# Kohler and Muggianu extrapolations of the Bi–Sn term in liquid Sn–Bi–Pb

## Problem

A homogeneous model liquid at fixed temperature and pressure contains A = Bi, B = Sn and C = Pb, with mole fractions $x_A+x_B+x_C=1$. Capital letters $X_A$ and $X_B=1-X_A$ denote mole fractions in the binary Bi–Sn liquid, whose molar excess Gibbs energy is

$$g(X_A)=X_AX_B\,[L_0+L_1(X_A-X_B)]. \tag{1}$$

The coefficients are independent of composition, and the order A = Bi, B = Sn fixes the sign of $L_1$. Let $G$ be the contribution of this term to the molar excess Gibbs energy of the ternary liquid. The Muggianu (M) and Kohler (K) extrapolations are defined by

$$G=\frac{x_Ax_B}{X_AX_B}\,g(X_A),\qquad X_A^{M}=x_A+\frac{x_C}{2},\qquad X_A^{K}=\frac{x_A}{x_A+x_B}. \tag{2}$$

Where a denominator vanishes, $G$ is given its limiting value, zero. All other contributions to the Gibbs energy are taken to be the same in both descriptions, so the two differ by $\Delta=G^K-G^M$.

(a) Find the smallest cluster of independently occupied sites that reproduces (1).

(b) Admit Pb to the cluster and obtain both extrapolations from it.

(c) Compare the cluster's $\Delta$ with the general result of (2), and find the largest $|\Delta|$ in the composition triangle.

(d) Evaluate the model for the assumed parameters $L_0$ = 1000 J/mol and $L_1$ = −200 J/mol at $T$ = 650 K.

(e) Decide whether the same bound holds for the chemical potential of Pb.

## Solution

### (a) Three sites are needed and suffice

Each site is occupied independently, with probabilities equal to the mole fractions. Each binary configuration has a fixed molar energy, and the excess Gibbs energy of the model is defined as the mean of this energy.

For $m$ sites the mean is a polynomial in $X_A$ of degree at most $m$. Expression (1) contains the term $-2L_1X_A^3$, so $L_1\neq0$ requires $m\ge3$.

Take three sites. Assign zero energy unless sites 1 and 2 hold one Bi and one Sn atom, in either order. Such a pair has the energy $w_A$ if site 3 holds Bi and $w_B$ if it holds Sn. The pair occurs with probability $2X_AX_B$, and the mean energy is

$$2X_AX_B\,(X_Aw_A+X_Bw_B)=X_AX_B\,[(w_A+w_B)+(w_A-w_B)(X_A-X_B)].$$

This equals (1) at every composition when

$$w_A=\frac{L_0+L_1}{2},\qquad w_B=\frac{L_0-L_1}{2}. \tag{3}$$

In this model $L_1=w_A-w_B$ measures how the third atom changes the energy of a Bi–Sn pair.

### (b) Lead on the third site

With three species the cluster has 27 configurations. Six of them have a Bi–Sn pair on sites 1 and 2:

| Sites 1 and 2 | Site 3 | Total probability | Energy |
|---|---|---|---|
| Bi–Sn or Sn–Bi | Bi | $2x_A^2x_B$ | $w_A$ |
| Bi–Sn or Sn–Bi | Sn | $2x_Ax_B^2$ | $w_B$ |
| Bi–Sn or Sn–Bi | Pb | $2x_Ax_Bx_C$ | $w_C$ |

The mean energy is therefore

$$G=2x_Ax_B\,(x_Aw_A+x_Bw_B+x_Cw_C). \tag{4}$$

The last term vanishes in the binary liquid, so (1) leaves $w_C$ undetermined. Close the model by counting a Pb atom on site 3 as Bi with weight $p$ and as Sn with weight $1-p$:

$$w_C=p\,w_A+(1-p)\,w_B.$$

Introduce the variables

$$s=x_A+x_B=1-x_C,\qquad u=\frac{x_A-x_B}{x_A+x_B},$$

with $0\le s\le1$ and $-1\le u\le1$.

**Equal weights.** The choice $p=1/2$ gives $w_C^M=L_0/2$. Inserting this and (3) into (4) yields

$$G^M=x_Ax_B\,[L_0+L_1(x_A-x_B)]. \tag{5}$$

**Weights in the Bi:Sn ratio of the liquid.** The choice $p=x_A/s$ gives $w_C^K=(L_0+L_1u)/2$, which depends on the overall composition. Since $x_A-x_B+x_Cu=su+(1-s)u=u$, equation (4) becomes

$$G^K=x_Ax_B\left[L_0+L_1\frac{x_A-x_B}{x_A+x_B}\right]. \tag{6}$$

The two closures agree in the first two rows of the table. Their difference is the probability of the third row times the change in its energy:

$$\Delta=2x_Ax_Bx_C\,(w_C^K-w_C^M)=L_1\,\frac{x_Ax_B\,(x_A-x_B)\,x_C}{x_A+x_B}. \tag{7}$$

### (c) Comparison with the general statement, and the bound

Inserting (1) into (2), without reference to a cluster, gives

$$G=x_Ax_B\,[L_0+L_1(X_A-X_B)].$$

The Muggianu composition has $X_A-X_B=x_A-x_B$, and the Kohler composition has $X_A-X_B=u$. These reproduce (5) and (6). The cluster closure is thus the same operation as evaluating the binary term at $X_A=x_A+p\,x_C$.

Equation (3) can be solved for any pair $L_0$, $L_1$, so (7) holds for every binary term of the form (1). The coefficient $L_0$ cancels. The difference vanishes on the three edges of the triangle and on the line $x_A=x_B$, and elsewhere it has the sign of $L_1(x_A-x_B)$.

With $x_A=s(1+u)/2$ and $x_B=s(1-u)/2$, equation (7) factorises:

$$\Delta=\frac{L_1}{4}\,\bigl[s^2(1-s)\bigr]\,\bigl[u(1-u^2)\bigr]. \tag{8}$$

Because $s$ and $u$ range independently, each bracket can be maximised in magnitude separately.

- The first bracket is non-negative and vanishes at $s=0$ and $s=1$. Its derivative $s(2-3s)$ vanishes inside the interval at $s=2/3$, where the bracket equals $4/27$.
- The second bracket is odd and vanishes at $u=\pm1$. Its derivative $1-3u^2$ vanishes at $u=\pm1/\sqrt3$, where the bracket equals $\pm2/(3\sqrt3)$.

Hence

$$\boxed{\;|\Delta|\le\frac{|L_1|}{4}\cdot\frac{4}{27}\cdot\frac{2}{3\sqrt3}=\frac{2\,|L_1|}{81\sqrt3}\;} \tag{9}$$

The numerical coefficient of $|L_1|$ is 0.0143. For $L_1\neq0$, equality holds at the two compositions

$$x_C=\frac13,\qquad x_A=\frac13\left(1\pm\frac1{\sqrt3}\right),\qquad x_B=\frac13\left(1\mp\frac1{\sqrt3}\right). \tag{10}$$

At these points $x_Ax_B=2/27$. The third row of the cluster table then has probability $4/81$, and its energy changes by $\pm L_1/(2\sqrt3)$ between the closures. The product is $\pm2L_1/(81\sqrt3)$, so the three-site model attains the general bound.

### (d) Numbers

The following values belong to the model with the assumed coefficients. Equation (3) gives $w_A$ = 400 J/mol and $w_B$ = 600 J/mol. The Muggianu closure gives $w_C^M$ = 500 J/mol at every composition.

The table lists (5), (6) and their difference at three chosen compositions and, in the last two rows, at the compositions (10). Energies are in J/mol.

| $x_{\mathrm{Bi}}$ | $x_{\mathrm{Sn}}$ | $x_{\mathrm{Pb}}$ | $G^M$ | $G^K$ | $\Delta$ |
|---|---|---|---|---|---|
| 0.400 | 0.400 | 0.200 | 160.00 | 160.00 | 0 |
| 0.600 | 0.300 | 0.100 | 169.20 | 168.00 | -1.20 |
| 0.200 | 0.500 | 0.300 | 106.00 | 108.57 | 2.57 |
| 0.526 | 0.141 | 0.333 | 68.37 | 65.52 | -2.85 |
| 0.141 | 0.526 | 0.333 | 79.78 | 82.63 | 2.85 |

The bound (9) is 2.85 J/mol, or 5.28 × 10⁻⁴ in units of $RT$, where $R$ is the gas constant. The first three rows lie below it in magnitude, and the last two reach it with opposite signs.

As a check, at the Bi-rich extremum the Kohler closure gives $w_C^K$ = 442.3 J/mol. The change $w_C^K-w_C^M$ = −57.7 J/mol, multiplied by the probability 0.0494, gives −2.85 J/mol, as in the fourth row.

### (e) Chemical potential of lead

Let $N=N_A+N_B+N_C$ be the total amount of substance. Adding Pb at fixed $N_A$ and $N_B$ leaves $u$ unchanged, while $N\,\partial s/\partial N_C=-s$. From (8),

$$\mu_C^K-\mu_C^M=\frac{\partial(N\Delta)}{\partial N_C}=\Delta-s\,\frac{\partial\Delta}{\partial s}=\frac{L_1}{4}\,s^2(2s-1)\,u(1-u^2).$$

The factor $s^2(2s-1)$ has the derivative $2s(3s-1)$. It falls from 0 at $s=0$ to $-1/27$ at $s=1/3$ and then rises to 1 at $s=1$. Therefore

$$|\mu_C^K-\mu_C^M|\le\frac{|L_1|}{6\sqrt3},$$

with equality at infinite dilution of Pb and $u=\pm1/\sqrt3$.

Compared with the Gibbs energy difference $\Delta$, the difference $\mu_C^K-\mu_C^M$ is much larger when Pb is dilute, as the plot of both against $x_C$ shows for the Sn-rich ratio $u=-1/\sqrt3$ and the assumed $L_1$ = −200 J/mol. The curves cross at $x_C=1/3$, where $\Delta$ touches its bound of 2.85 J/mol. At lower Pb content $\Delta$ falls to zero, while $\mu_C^K-\mu_C^M$ keeps rising to its maximum at $x_C=0$.

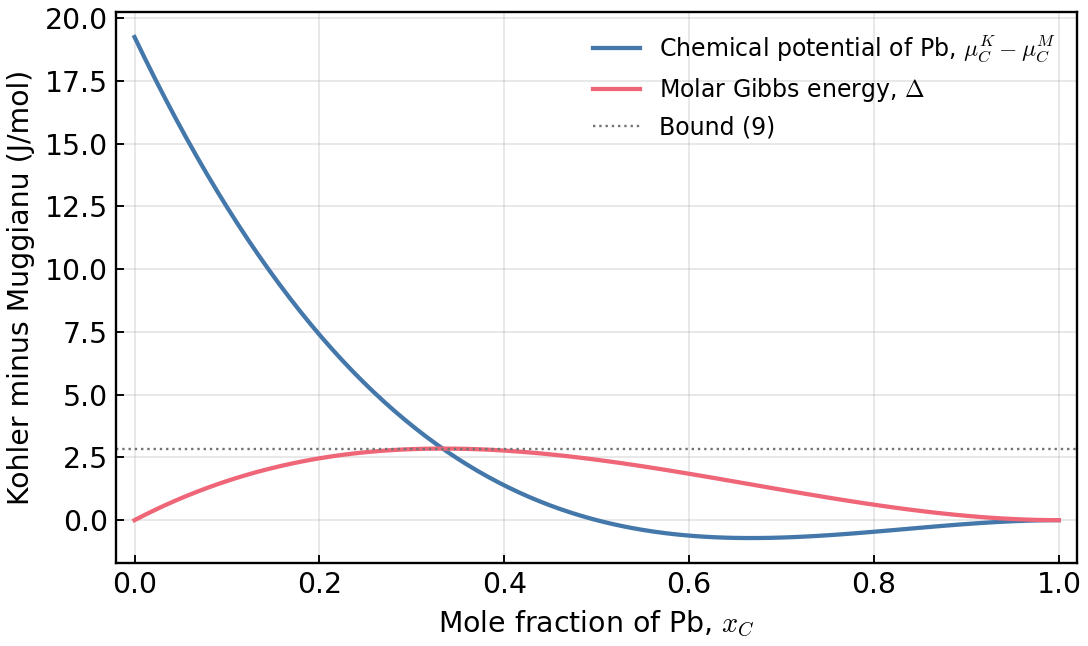

The bound (9) on the molar Gibbs energy thus does not carry over to the chemical potential of Pb, whose largest difference is $27/4$ times as great. For the assumed coefficients this difference is 19.2 J/mol. With a common reference state, the Pb activity coefficients obey $RT\ln(\gamma_C^K/\gamma_C^M)=\mu_C^K-\mu_C^M$, so in the model $|\ln(\gamma_C^K/\gamma_C^M)|$ is at most 0.00356 at 650 K.